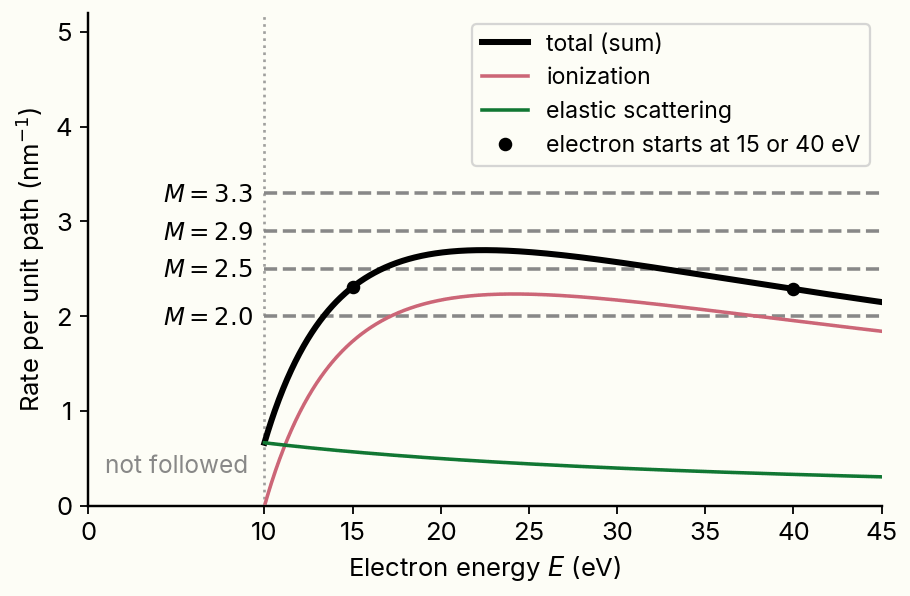

Collision rates for the model resist are plotted. Now I need a majorant $M$ for the null-collision sampler: candidate collisions come at constant rate $M$ per unit path, and each is accepted as real with probability (black curve)/$M$. Two jobs are waiting, cascades started at 15 eV and at 40 eV.

The two black dots sit at almost the same height, and $M=2.5$ nm⁻¹ clears both. But electrons only lose energy here, so what counts is everything on the black curve to the *left* of each dot. From 15 eV it is downhill all the way to the 10 eV cutoff. From 40 eV there is a hump in between, and it pokes through the 2.5 line.

Does a 40 eV electron actually visit the hump? Try the slow route first. Between collisions it loses 4 eV per nm. The black curve crosses 2.5 on its high-energy side near 33 eV, so the electron must slide 7 eV, or 1.75 nm. At an average rate of about 2.4 nm⁻¹:

$$1.75\times2.4\approx4.2,\qquad e^{-4.2}\approx0.015$$

Only one or two in a hundred get there without a real collision. If sliding were the only way in, $M=2.5$ would do little harm.

It isn't. Ionization is the salmon curve, and at 40 eV it makes up most of the black one. In this model such a collision takes at least 10 eV from the electron and leaves the faster of the two outgoing electrons with 15 to 30 eV. Mark that interval on the energy axis: nearly all of it lies under the part of the curve above 2.5. One ordinary ionization drops the electron straight into the hump.

There the acceptance probability would have to exceed one. It sticks at one, the sampled rate is clipped flat at $M$, and free paths come out too long. More histories won't average that away.

**Settings**

- **15 eV job:** $M=2.5$. The 2.0 line already fails at the starting dot.
- **40 eV job:** the lowest dashed line that clears the crest.
- **Going higher than needed:** still exact, just slower. Candidates scale with $M$, so running the 15 eV job at 3.3 costs $3.3/2.5=1.32$, or 32% more candidates, with no gain in precision.

Before reusing these for a real polymer: the green curve is an assumed form, and at 80 eV it gives an elastic mean free path of 5 nm, where polymers have less than 1 nm. More elastic scattering lifts the black curve, so redraw it and choose $M$ again.